# Forces in the PAW method

## Premises

I want the force $\mathbf F_a=-dE_0/d\mathbf R_a$ on atom $a$, where $E_0$ is the minimum of the projector augmented-wave (PAW) energy over the orbitals at given nuclear positions. The derivation uses Hartree atomic units, counts electron densities as positive and rests on five premises.

1. The periodic cell, of volume $\Omega$, is fixed. The smooth orbitals are expanded as $\tilde\psi_n=\Omega^{-1/2}\sum_{\mathbf G}c_{n\mathbf G}\,e^{i\mathbf K\cdot\mathbf r}$ with $\mathbf K=\mathbf k+\mathbf G$, in a set of plane waves that does not depend on the atomic positions. The label $n$ covers band and $\mathbf k$ point.
2. The system is a spin-unpolarised insulator. The occupation $f_n$, which contains the spin factor and the $\mathbf k$-point weight, is fixed and is the same for all occupied bands at one $\mathbf k$.
3. Partial waves, projectors, compensation functions, local potentials and frozen core densities are real, fixed functions of $\mathbf r-\mathbf R_a$. They move rigidly with their atom, and their lattice images are understood.
4. The augmentation spheres do not overlap. The all-electron partial waves $\phi_i^a$ equal the smooth ones $\tilde\phi_i^a$ outside sphere $a$. The projectors $\tilde p_i^a$ vanish outside it and obey $\langle\tilde p_i^a|\tilde\phi_j^a\rangle=\delta_{ij}$. I take the partial-wave expansion inside each sphere as complete.
5. Integrals are taken over continuous space, and the minimising occupied subspace depends differentiably on the positions.

An integral without a stated domain runs over the cell.

## The energy functional

The all-electron orbital follows from the smooth one by

$$\psi_n=\tilde\psi_n+\sum_{a,i}\big(\phi_i^a-\tilde\phi_i^a\big)\beta^a_{ni},\qquad \beta^a_{ni}=\langle\tilde p_i^a|\tilde\psi_n\rangle .\tag{1}$$

By premise 4, $\psi_n$ and $\tilde\psi_n$ agree outside the spheres. Inside sphere $a$ they equal $\sum_i\beta^a_{ni}\phi_i^a$ and $\sum_i\beta^a_{ni}\tilde\phi_i^a$. Splitting the overlap integral into these regions turns the orthonormality of the $\psi_n$ into

$$\langle\tilde\psi_m|S|\tilde\psi_n\rangle=\delta_{mn},\qquad S=1+\sum_{a,ij}|\tilde p_i^a\rangle q^a_{ij}\langle\tilde p_j^a| ,\tag{2}$$

where $q^a_{ij}=\langle\phi_i^a|\phi_j^a\rangle-\langle\tilde\phi_i^a|\tilde\phi_j^a\rangle$, integrated over the sphere. The constraint moves with the atoms, because $S$ contains the projectors.

I define the projector products and the one-centre density matrix by

$$P^a_{n,ij}=\langle\tilde\psi_n|\tilde p_i^a\rangle\langle\tilde p_j^a|\tilde\psi_n\rangle,\qquad \rho^a_{ij}=\sum_n f_nP^a_{n,ij}.\tag{3}$$

The smooth valence density is $n_v=\tilde n+\hat n$, with

$$\tilde n=\sum_nf_n|\tilde\psi_n|^2,\qquad \hat n=\sum_{a,ij}\rho^a_{ij}\,\hat Q^a_{ij}(\mathbf r-\mathbf R_a).$$

Each compensation function $\hat Q^a_{ij}$ is confined to its sphere and has the multipole moments of $\phi_i^a\phi_j^a-\tilde\phi_i^a\tilde\phi_j^a$. In particular $\int\hat Q^a_{ij}=q^a_{ij}$, so (2) gives $\int n_v=\sum_nf_n$.

With $T=-\tfrac12\nabla^2$, the functional I differentiate is

$$E=\sum_nf_n\langle\tilde\psi_n|T|\tilde\psi_n\rangle+E_H[n_v]+\int v_{\rm loc}\,n_v+E_{xc}[n_v+\tilde n_c]+\sum_a\Delta E_a+U .\tag{4}$$

Here $E_H$ and $E_{xc}$ are the Hartree and exchange-correlation energies. The local potential $v_{\rm loc}$ and the smooth core density $\tilde n_c$ are sums of atom-centred functions. The ion–ion energy $U$ is an Ewald sum and depends on differences of positions. I omit the divergent $\mathbf G=0$ Coulomb terms, which cancel in a neutral cell.

The one-centre correction is $\Delta E_a=E^1_a-\tilde E^1_a$. Its first part consists of the kinetic energy $\sum_{ij}\rho^a_{ij}\langle\phi_i^a|T|\phi_j^a\rangle$ and the electrostatic and exchange-correlation energies, within sphere $a$, of the density $\sum_{ij}\rho^a_{ij}\phi_i^a\phi_j^a$ together with that atom's nucleus and core. Its second part is the same expression built from the smooth partial waves and that atom's compensation charge, local potential and smooth core.

By premise 3, every function in these integrals is centred on $\mathbf R_a$, so the substitution $\mathbf r\to\mathbf r+\mathbf R_a$ removes the position from them. Hence $\Delta E_a$ depends on the positions and the orbitals through the matrix $\rho^a$ alone. The same substitution shows that $q^a_{ij}$ is constant.

## Step 1: the general variation

I first let the orbitals and the positions vary together. With $v_H=\delta E_H/\delta n_v$ and $v_{xc}$ evaluated at the density $n_v+\tilde n_c$, the three density-dependent terms of (4) change by

$$\int\tilde v_{\rm eff}\,\delta n_v+\int n_v\,\delta v_{\rm loc}+\int v_{xc}\,\delta\tilde n_c,\qquad \tilde v_{\rm eff}=v_{\rm loc}+v_H+v_{xc}.$$

The compensation charge changes both in its weights and in its position, so the product rule gives

$$\delta n_v=\delta\tilde n+\sum_{a,ij}\big(\hat Q^a_{ij}\,\delta\rho^a_{ij}+\rho^a_{ij}\,\delta\hat Q^a_{ij}\big).$$

The variation $\delta\rho^a_{ij}$ thus appears twice, once here and once in $\delta\Delta E_a$. I collect its coefficient as

$$D^a_{ij}=\int\tilde v_{\rm eff}\,\hat Q^a_{ij}+\frac{\partial\Delta E_a}{\partial\rho^a_{ij}},\tag{5}$$

which is a Hermitian matrix because $E$ is real and $\rho^a$ is Hermitian. The whole first-order change is then

$$\begin{aligned}\delta E={}&\sum_nf_n\,\delta\langle\tilde\psi_n|T|\tilde\psi_n\rangle+\int\tilde v_{\rm eff}\,\delta\tilde n+\sum_{a,ij}D^a_{ij}\,\delta\rho^a_{ij}\\&+\sum_{a,ij}\rho^a_{ij}\int\tilde v_{\rm eff}\,\delta\hat Q^a_{ij}+\int n_v\,\delta v_{\rm loc}+\int v_{xc}\,\delta\tilde n_c+\delta U .\end{aligned}\tag{6}$$

## Step 2: varying the orbitals at fixed positions

At fixed positions the second line of (6) vanishes. Each term of the first line varies a quantity that is linear in $\tilde\psi_n$ and in its complex conjugate, so

$$\delta E=\sum_nf_n\,2\,{\rm Re}\langle\delta\tilde\psi_n|H|\tilde\psi_n\rangle,\qquad H=T+\tilde v_{\rm eff}+\sum_{a,ij}|\tilde p_i^a\rangle D^a_{ij}\langle\tilde p_j^a| .\tag{7}$$

I impose (2) with a Hermitian matrix of Lagrange multipliers at each $\mathbf k$. Stationarity then requires $H\tilde\psi_n=\sum_m\Lambda_{mn}S\tilde\psi_m$ within the plane-wave set. By premise 2, a unitary mixing of the occupied orbitals at one $\mathbf k$ leaves $\tilde n$, $\rho^a$ and the kinetic energy unchanged. I may therefore choose the mixing that diagonalises $\Lambda$, which gives

$$\langle\chi|H-\varepsilon_nS|\tilde\psi_n\rangle=0\quad\text{for every }\chi\text{ in the plane-wave set}.\tag{8}$$

The potential and the $D^a_{ij}$ in this equation are those of its own solutions, so (8) is the self-consistency condition.

## Step 3: moving an atom at fixed coefficients

Let $\partial_a$ denote the derivative with respect to $\mathbf R_a$ at fixed $c_{n\mathbf G}$. By premise 1 the functions $\tilde\psi_n$ then stay as they are, so the kinetic energy and $\tilde n$ do not change. The projectors and compensation functions of atom $a$ move, while those of the other atoms stay. Equation (6) reduces to

$$\partial_aE=\int n_v\,\partial_av_{\rm loc}+\int v_{xc}\,\partial_a\tilde n_c+\partial_aU+\sum_{ij}\rho^a_{ij}\int\tilde v_{\rm eff}\,\partial_a\hat Q^a_{ij}+\sum_{n,ij}f_nD^a_{ij}\,\partial_aP^a_{n,ij}.\tag{9}$$

## Step 4: the response of the orbitals

The minimising coefficients also change when the atom moves. Premise 5 lets me choose a differentiable, $S$-orthonormal family of orbitals that spans the occupied subspace and coincides with the solutions of (8) at the geometry of interest. I write $\tilde\psi_n'$ for its derivative with respect to $\mathbf R_a$. The chain rule and (7) give

$$\frac{dE_0}{d\mathbf R_a}=\partial_aE+\sum_nf_n\,2\,{\rm Re}\langle\tilde\psi_n'|H|\tilde\psi_n\rangle .$$

Because the basis does not move, $\tilde\psi_n'$ is a combination of the same plane waves. It is an admissible $\chi$ in (8) at any cutoff, and I may replace $H$ by $\varepsilon_nS$.

The normalisation in (2) holds at every geometry, so its derivative vanishes:

$$2\,{\rm Re}\langle\tilde\psi_n'|S|\tilde\psi_n\rangle+\langle\tilde\psi_n|\partial_aS|\tilde\psi_n\rangle=0 .$$

Since $q^a_{ij}$ is constant, the second term equals $\sum_{ij}q^a_{ij}\,\partial_aP^a_{n,ij}$. The response of the orbitals therefore contributes

$$\sum_nf_n\,2\,{\rm Re}\langle\tilde\psi_n'|H|\tilde\psi_n\rangle=-\sum_{n,ij}f_n\,\varepsilon_n\,q^a_{ij}\,\partial_aP^a_{n,ij},\tag{10}$$

and the unknown $\tilde\psi_n'$ has dropped out.

## Result

Adding (9) and (10) and reversing the sign, I obtain

$$\boxed{\begin{aligned}\mathbf F_a={}&-\int n_v\,\partial_av_{\rm loc}-\int v_{xc}\,\partial_a\tilde n_c-\partial_aU-\sum_{ij}\rho^a_{ij}\int\tilde v_{\rm eff}\,\partial_a\hat Q^a_{ij}\\&-\sum_{n,ij}f_n\big(D^a_{ij}-\varepsilon_nq^a_{ij}\big)\,\partial_a\Big[\langle\tilde\psi_n|\tilde p_i^a\rangle\langle\tilde p_j^a|\tilde\psi_n\rangle\Big].\end{aligned}}\tag{11}$$

This holds under premises 1–5 for orbitals that satisfy (8). I call the five terms the local, core-correction, ion–ion, compensation and projector forces. The piece of the last that is proportional to $\varepsilon_n$ is its overlap part. The one-centre energies have no term of their own: they act through $\partial\Delta E_a/\partial\rho^a_{ij}$ in (5).

To evaluate the derivatives, I define $\bar w(\mathbf K)=\int w(\mathbf r)\,e^{-i\mathbf K\cdot\mathbf r}d^3r$, over all space, for an atomic function $w$ centred at the origin. Shifting the integration variable by $\mathbf R_a$ gives

$$\beta^a_{ni}=\Omega^{-1/2}\sum_{\mathbf G}c_{n\mathbf G}\,\bar{\tilde p}^{\,a}_i(\mathbf K)^*\,e^{i\mathbf K\cdot\mathbf R_a}.\tag{12}$$

Thus $\partial_a\beta^a_{ni}$ is the same sum with an extra factor $i\mathbf K$, and $\partial_aP^a_{n,ij}=(\partial_a\beta^a_{ni})^*\beta^a_{nj}+\beta^{a*}_{ni}\,\partial_a\beta^a_{nj}$. For a periodic field $B=\sum_{\mathbf G}B_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ the same shift gives

$$\int B\,\partial_aw=\sum_{\mathbf G}i\mathbf G\,B_{\mathbf G}\,\bar w(\mathbf G)^*\,e^{i\mathbf G\cdot\mathbf R_a},\tag{13}$$

which covers the local, core-correction and compensation forces.

## Two consequences

**The forces sum to zero.** I move every atom by the same vector $\mathbf t$ and replace $c_{n\mathbf G}$ by $c_{n\mathbf G}e^{-i\mathbf K\cdot\mathbf t}$. The new orbitals lie in the same plane-wave set. The two phases cancel in (12), so the $\beta^a_{ni}$, the $\rho^a_{ij}$, the $\Delta E_a$ and the constraints (2) are unchanged. The kinetic energy depends on $|c_{n\mathbf G}|^2$ and $U$ on differences of positions, so neither changes. The fields $n_v$, $\tilde n_c$ and $v_{\rm loc}$ all shift by $\mathbf t$, which preserves their cell integrals by premise 5.

This map is invertible and preserves the energy, so the two geometries have the same minimum $E_0$. Differentiating with respect to $\mathbf t$ gives

$$\sum_a\mathbf F_a=0 .\tag{14}$$

**The force does not depend on the zero of the potential.** I add a constant $C$ to $v_{\rm loc}$. By (5), $D^a_{ij}$ gains $Cq^a_{ij}$, so $H$ becomes $H+CS$. The orbitals stay the same and $\varepsilon_n$ gains $C$, which leaves $D^a_{ij}-\varepsilon_nq^a_{ij}$ unchanged. The compensation force is unchanged too, because $\mathbf G=0$ does not contribute to (13). With the overlap part left out, the expression (11) would instead change by $-C\sum_{ij}q^a_{ij}\,\partial_a\rho^a_{ij}$.

## Illustration: an off-centre Ti in a model Ti–O chain

I model the Ti–O row along the $c$ axis of tetragonal BaTiO₃ as a one-dimensional chain. Its period is the lattice constant $c$ = 4.034 Å (compiled value at 300 K, listed by Wikipedia). Oxygen sits at $R_{\rm O}=0$ and titanium at $R_{\rm Ti}=c/2+u$, with an off-centring of $u$ = 0.1 Å.

The model has one doubly occupied orbital at $k=0$, expanded in the 13 plane waves with $G_m=2\pi m/c$ and $|m|\le6$. Its kinetic operator is $-(\hbar^2/2m_e)\,d^2/dx^2$. I set $E_H=E_{xc}=0$, so $\tilde v_{\rm eff}=v_{\rm loc}$ and the core-correction force vanishes. Steps 1–4 used neither the dimension nor the particular forms of $E_H$, $E_{xc}$, $\Delta E_a$ and $U$, so (11) applies.

I build the atomic functions from the periodic Gaussian of unit area and width $w$,

$$g_w(x)=\frac1c\sum_{m=-\infty}^{\infty}e^{-w^2G_m^2/2}\cos G_mx .$$

With one projector per atom, I take

$$v_{\rm loc}=-\sum_aA_a\,g_\sigma(x-R_a),\qquad \hat Q^a=q_a\,g_s(x-R_a),\qquad \tilde p^a=(4\pi s^2)^{1/4}g_s(x-R_a).$$

The one-centre energy is $\Delta E_a=d_a\rho^a$. Exponential repulsions in the two Ti–O bonds give $U=2U_0\cosh(u/\lambda)$, where $u=R_{\rm Ti}-R_{\rm O}-c/2$.

All the following parameters are assumed. The widths are $\sigma$ = 0.6 Å and $s$ = 0.4 Å, and the repulsion has $U_0$ = 0.5 eV and $\lambda$ = 0.4 Å. The assumed atomic parameters are:

| Atom | $A_a$ (eV Å) | $q_a$ | $d_a$ (eV) |
|---|---|---|---|
| Ti | 20 | 0.3 | 5 |
| O | 30 | 0.2 | 2 |

The convolution of $g_\sigma$ with $g_s$ is $g_\tau$, with $\tau^2=\sigma^2+s^2$. Equation (5) and the compensation force on Ti become

$$D^a=d_a-q_a\sum_bA_b\,g_\tau(R_a-R_b),\qquad F^{\rm comp}_{\rm Ti}=\rho^{\rm Ti}q_{\rm Ti}A_{\rm O}\,g_\tau'(c/2+u),$$

where the prime now means $d/dx$. This gives $D^{\rm Ti}$ = 1.47 eV and $D^{\rm O}$ = −1.41 eV.

The lowest solution of (8) has $\varepsilon$ = −12.11 eV and lies 8.93 eV below the next. Its one-centre occupancies are $\rho^{\rm Ti}$ = 0.152 and $\rho^{\rm O}$ = 1.22. The terms of (11), counted positive along $+x$, are:

| Term | On Ti (eV/Å) | On O (eV/Å) |
|---|---|---|
| Local | 1.6572 | -1.2712 |
| Ion–ion | -0.6315 | 0.6315 |
| Compensation | 0.0402 | -0.1430 |
| Projector, $-D^a\,\partial_a\rho^a$ | -0.1123 | -0.1502 |
| Projector, overlap part $\varepsilon q_a\,\partial_a\rho^a$ | -0.2780 | 0.2573 |
| **Total** | 0.6755 | -0.6755 |

The two totals cancel, as (14) requires.

For an independent value I differentiate the energy itself. In this model $H$ does not depend on the orbital, so (4) gives $E_0=2\varepsilon+U$. I solve (8) again with Ti moved by $\pm\delta$, where $\delta$ = 0.0001 Å. The central difference $-[E_0(u+\delta)-E_0(u-\delta)]/2\delta$ is 0.6755 eV/Å, in agreement with the total on Ti. Without the overlap part, and with the zero of potential chosen here, I would have found 0.9535 eV/Å.

How would that value change with another zero of potential? I plot the force on Ti, with and without its overlap part, against a constant $C$ added to $v_{\rm loc}$, at $u$ = 0.1 Å and with all other parameters fixed. The overlap part rises by 0.0230 eV/Å per eV and the remaining terms fall at the same rate, so the total stays at 0.6755 eV/Å, while the force without the overlap part is correct only at $C$ = 12.11 eV, where the shifted eigenvalue vanishes.

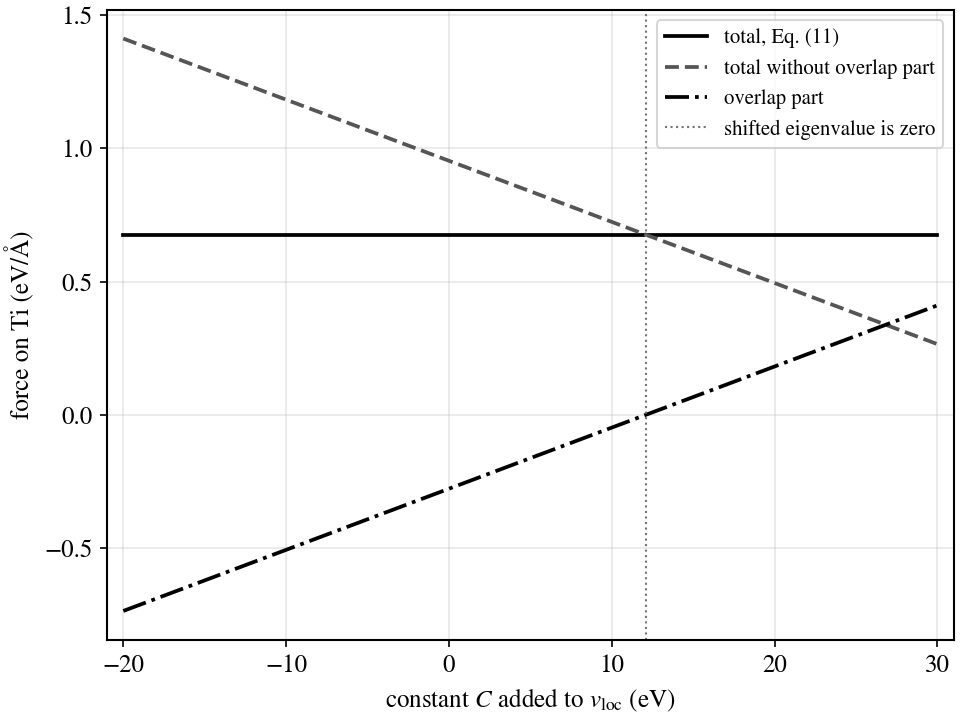

The electronic terms add up to 1.31 eV/Å and outweigh the restoring ion–ion force. At this displacement the Ti atom of the model is therefore pushed further off centre, with a net force of 0.675 eV/Å.